# Breathing mode of a large skyrmion

A magnetic skyrmion in a perpendicularly magnetised film is a disc of reversed magnetisation enclosed by a domain wall of fixed handedness. In its breathing mode the disc radius oscillates. The derivation below reduces this motion to two variables, the radius and the wall angle, and gives the frequency, the damping and the largest radius at which the disc still rings.

## 1. Premises and conventions

1. The film has thickness $t$ and saturation magnetisation $M_s$. The unit vector $\mathbf m$ does not vary across the thickness. Far from the skyrmion $m_z=+1$, and in its centre $m_z=-1$.
2. The energy density is
$$w=A|\nabla\mathbf m|^2+K(1-m_z^2)+D\left[m_z\nabla\!\cdot\!\mathbf m-(\mathbf m\cdot\nabla)m_z\right].$$
Here $A>0$ is the exchange stiffness and $D>0$ the interfacial Dzyaloshinskii–Moriya constant. $K>0$ is the effective perpendicular anisotropy, in which the dipolar energy enters as a local term. There is no applied field.
3. The skyrmion is circular, with polar coordinates $(r,\psi)$. The magnetisation has polar angle $\theta(r)$ and azimuth $\psi+\phi$. The wall angle $\phi$ is uniform; $\phi=0$ means that the wall magnetisation points radially outward.
4. The wall keeps the profile
$$\cos\theta=\tanh\frac{r-R}{\Delta},\qquad \sin\theta=\operatorname{sech}\frac{r-R}{\Delta},\qquad \Delta=\sqrt{A/K}.$$
5. The skyrmion is large, $R\gg\Delta$. Each contribution is kept to leading order in $\Delta/R$, and the exponentially small wall tails at the centre are dropped.
6. The dynamics is $\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\dot{\mathbf m}$, with $\gamma>0$, Gilbert damping $\alpha$ and $\mathbf B=-M_s^{-1}\,\delta E/\delta\mathbf m$.

Premises 3 and 4 leave two degrees of freedom, $R(t)$ and $\phi(t)$. The results are those of this two-variable model.

## 2. Energy of the disc

For the texture of premise 3, differentiation gives
$$|\nabla\mathbf m|^2=\theta'^2+\frac{\sin^2\theta}{r^2},$$
and the bracket multiplying $D$ becomes
$$\cos\phi\left(\theta'+\frac{\sin\theta\cos\theta}{r}\right).$$

The profile obeys $\theta'=-\sin\theta/\Delta$. With $x=(r-R)/\Delta$, and with the limits extended to $\pm\infty$ because $R\gg\Delta$, the radial integrals are
$$\int\sin^2\theta\,r\,dr=2R\Delta,\qquad \int\theta'^2\,r\,dr=\frac{2R}{\Delta},\qquad \int\frac{\sin^2\theta}{r}\,dr\simeq\frac{2\Delta}{R},$$
$$\int\theta'\,r\,dr=-\pi R,\qquad \int\sin\theta\cos\theta\,dr=0.$$
They use $\int\operatorname{sech}^2x\,dx=2$ and $\int\operatorname{sech}x\,dx=\pi$; terms odd in $x$ vanish. In the third integral $1/r$ was replaced by $1/R$, its leading value in the wall.

Multiplying by $2\pi t$ and using $K\Delta=A/\Delta$ gives
$$E(R,\phi)=\frac{8\pi AtR}{\Delta}+\frac{4\pi At\Delta}{R}-2\pi^2DtR\cos\phi .$$

The first term is the cost of wall length. The second is the exchange cost of bending the wall into a circle, and it resists shrinking. The third is the chiral energy gain.

**Fixing the width.** Suppose instead that the width were free to minimise the energy at each $R$. The first two terms would then become $8\pi At\sqrt{1+R^2/\Delta^2}$. The second derivative of this expression with respect to $R$ tends to $8\pi At\Delta/R^3$ for $R\gg\Delta$, which is also the second derivative of $E$ above. The fixed width therefore leaves the leading radial stiffness unchanged.

## 3. Equilibrium radius

Since $D>0$, the energy is lowest at $\phi=0$. Define the critical constant
$$D_c=\frac{4\sqrt{AK}}{\pi}=\frac{4A}{\pi\Delta},$$
at which the energy of a straight wall vanishes. At $\phi=0$,
$$E=\frac{8\pi At}{\Delta}\left(1-\frac{D}{D_c}\right)R+\frac{4\pi At\Delta}{R}.$$

For $D<D_c$, setting $\partial E/\partial R=0$ yields
$$R_0=\frac{\Delta}{\sqrt{2(1-D/D_c)}},\qquad\text{or}\qquad \frac{D}{D_c}=1-\frac{\Delta^2}{2R_0^2}.$$
The condition $R_0\gg\Delta$ thus means that $D$ lies just below $D_c$.

The two stiffnesses at equilibrium are
$$E_{RR}=\frac{8\pi At\Delta}{R_0^3},\qquad E_{\phi\phi}=2\pi^2DtR_0=\frac{8\pi AtR_0}{\Delta}\,\frac{D}{D_c}.$$
Both are positive, so the equilibrium is a minimum. The radial stiffness falls as the disc grows, while the angular stiffness rises.

## 4. Equations of motion for radius and angle

In spherical angles the undamped equation of motion reads
$$\sin\theta\,\dot\theta=-\frac{\gamma}{M_s}\frac{\delta E}{\delta\phi},\qquad \sin\theta\,\dot\phi=\frac{\gamma}{M_s}\frac{\delta E}{\delta\theta}.$$

Gilbert damping is equivalent to adding $-(\alpha/\gamma)\dot{\mathbf m}$ to $\mathbf B$. This adds $(\alpha M_s/\gamma)\dot\theta$ to $\delta E/\delta\theta$ and $(\alpha M_s/\gamma)\sin^2\theta\,\dot\phi$ to $\delta E/\delta\phi$.

The field equations are now projected onto the two allowed deformations. Shifting the wall outward changes $\theta$ by
$$\frac{\partial\theta}{\partial R}=\frac{\sin\theta}{\Delta},\qquad\text{so}\qquad \dot\theta=\frac{\sin\theta}{\Delta}\dot R .$$
By the chain rule,
$$\frac{\partial E}{\partial R}=\int\frac{\delta E}{\delta\theta}\frac{\partial\theta}{\partial R}\,dV,\qquad \frac{\partial E}{\partial\phi}=\int\frac{\delta E}{\delta\phi}\,dV .$$

Every projection then needs the same integral, $\int\sin^2\theta\,dV=4\pi tR\Delta$. With
$$G=\frac{4\pi M_st}{\gamma}$$
the result is
$$GR\,\dot\phi=\frac{\partial E}{\partial R}+\frac{\alpha GR}{\Delta}\dot R,\qquad GR\,\dot R=-\frac{\partial E}{\partial\phi}-\alpha GR\Delta\,\dot\phi .$$

For $\alpha=0$ and $p=GR^2/2$ these are Hamilton's equations, $\dot p=-\partial E/\partial\phi$ and $\dot\phi=\partial E/\partial p$. The wall angle and the disc area are therefore conjugate variables. A radial force turns the wall angle, and the turned angle in turn drives the radius.

## 5. Breathing frequency

Set $\alpha=0$ and $R=R_0+\rho$, with $\rho$ and $\phi$ small. Then
$$GR_0\dot\phi=E_{RR}\,\rho,\qquad GR_0\dot\rho=-E_{\phi\phi}\,\phi .$$
Eliminating $\phi$ gives a harmonic oscillator with
$$\omega_0=\frac{\sqrt{E_{RR}E_{\phi\phi}}}{GR_0}=\frac{2\gamma A}{M_sR_0^2}\sqrt{\frac{D}{D_c}} .$$
To leading order in $\Delta/R_0$ the square root is 1, hence
$$\boxed{\;\omega_0=\frac{2\gamma A}{M_sR_0^2}=\frac{2\gamma K}{M_s}\left(\frac{\Delta}{R_0}\right)^2\;}$$

The thickness has dropped out. Doubling the radius divides the frequency by four.

**Comparison with the magnon gap.** For small tilts of the uniform film, the exchange and anisotropy energies give spin waves with $\omega(k)=(2\gamma/M_s)(K+Ak^2)$. The chiral term does not contribute: up to second order in the tilt it is the total derivative $D\,\nabla\!\cdot\!\mathbf m$. The lowest spin-wave frequency is therefore
$$\omega_g=\frac{2\gamma K}{M_s},\qquad \frac{\omega_0}{\omega_g}=\left(\frac{\Delta}{R_0}\right)^2\ll1 .$$

**Softening.** Inserting the equilibrium radius gives
$$\omega_0=2\omega_g\left(1-\frac{D}{D_c}\right).$$
The frequency goes linearly to zero as $D$ approaches $D_c$, where the radius diverges.

## 6. Why low damping matters

Let $u=\rho/\Delta$ and $\varepsilon=(\Delta/R_0)^2$. With $D/D_c$ set to its leading value 1 in $E_{\phi\phi}$, the damped linear equations are
$$\dot\phi=\omega_g\varepsilon^2u+\alpha\dot u,\qquad \dot u=-\omega_g\phi-\alpha\dot\phi .$$
Solving for the two time derivatives gives
$$(1+\alpha^2)\begin{pmatrix}\dot u\\ \dot\phi\end{pmatrix}=\omega_g\begin{pmatrix}-\alpha\varepsilon^2&-1\\ \varepsilon^2&-\alpha\end{pmatrix}\begin{pmatrix}u\\ \phi\end{pmatrix}.$$
Solutions proportional to $e^{\lambda t}$, with $t$ here the time, have
$$\lambda=\frac{\omega_g}{1+\alpha^2}\left[-\frac{\alpha(1+\varepsilon^2)}{2}\pm i\sqrt{\varepsilon^2-\frac{\alpha^2(1-\varepsilon^2)^2}{4}}\,\right].$$

For $\alpha\ll1$ and $\varepsilon\ll1$ the amplitude decays at the rate
$$\Gamma=\frac{\alpha\omega_g}{2}.$$
This rate is set by the high magnon gap and not by the low breathing frequency. As the disc grows, $\omega_0$ falls while $\Gamma$ stays constant. The motion oscillates as long as the square root is real, which to the same order requires $\varepsilon>\alpha/2$, or
$$R_0<R_{\max}=\Delta\sqrt{\frac{2}{\alpha}} .$$
Above this radius a disturbed disc relaxes without ringing.

## 7. Numerical illustration: a W/CoFeB/MgO stack

Take the CoFeB layer of a W/CoFeB/MgO stack as a model film. All its magnetic parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Exchange stiffness $A$ | 1.2 × 10⁻¹¹ J/m |
| Effective anisotropy $K$ | 2 × 10⁵ J/m³ |
| Saturation magnetisation $M_s$ | 1.1 × 10⁶ A/m |
| Damping $\alpha$ | 0.01 |
| $g$-factor, in $\gamma=g\mu_B/\hbar$ | 2 |

The skyrmion radius is specified as $R_0=$ 40 nm.

**Length scale.** The wall parameter is $\Delta=$ 7.75 nm, so $R_0/\Delta=$ 5.16.

**Required chirality.** The critical constant is $D_c=$ 0.001972 J/m². The chosen radius needs $D/D_c=$ 0.981, that is $D=$ 0.001936 J/m².

**Frequency.** The boxed formula gives
$$\frac{\omega_0}{2\pi}=\frac{\gamma A}{\pi M_sR_0^2}$$
with the value 0.382 GHz. The magnon gap is $\omega_g/2\pi=$ 10.2 GHz, so the ratio $\omega_0/\omega_g$ is 0.0375. Retaining the factor $\sqrt{D/D_c}$ would multiply the breathing frequency by 0.991.

**Damping.** The amplitude falls by a factor $e$ in $1/\Gamma=$ 3.13 ns, while one undamped period lasts 2.62 ns. The limit for ringing is $R_{\max}=$ 110 nm. The chosen disc lies below it, so in this model its radius oscillates as it returns to equilibrium.

The skyrmion radius $R_0$ is varied in the plot of the undamped angular frequency $\omega_0$ and the decay rate $\Gamma$, with $A$, $K$, $M_s$, $\alpha$ and $g$ held at their values in the table and $D$ adjusted so that each radius is the equilibrium one. The frequency falls as $1/R_0^2$ while the decay rate stays constant, and the two lines cross at $R_{\max}=$ 110 nm, where ringing ends.

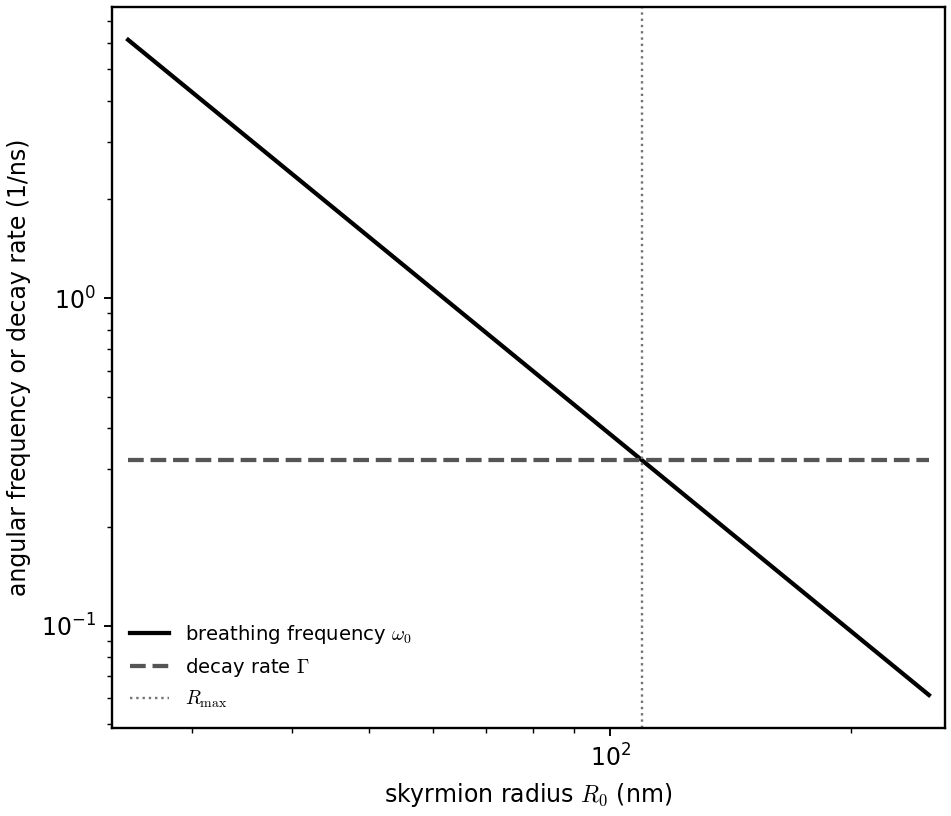

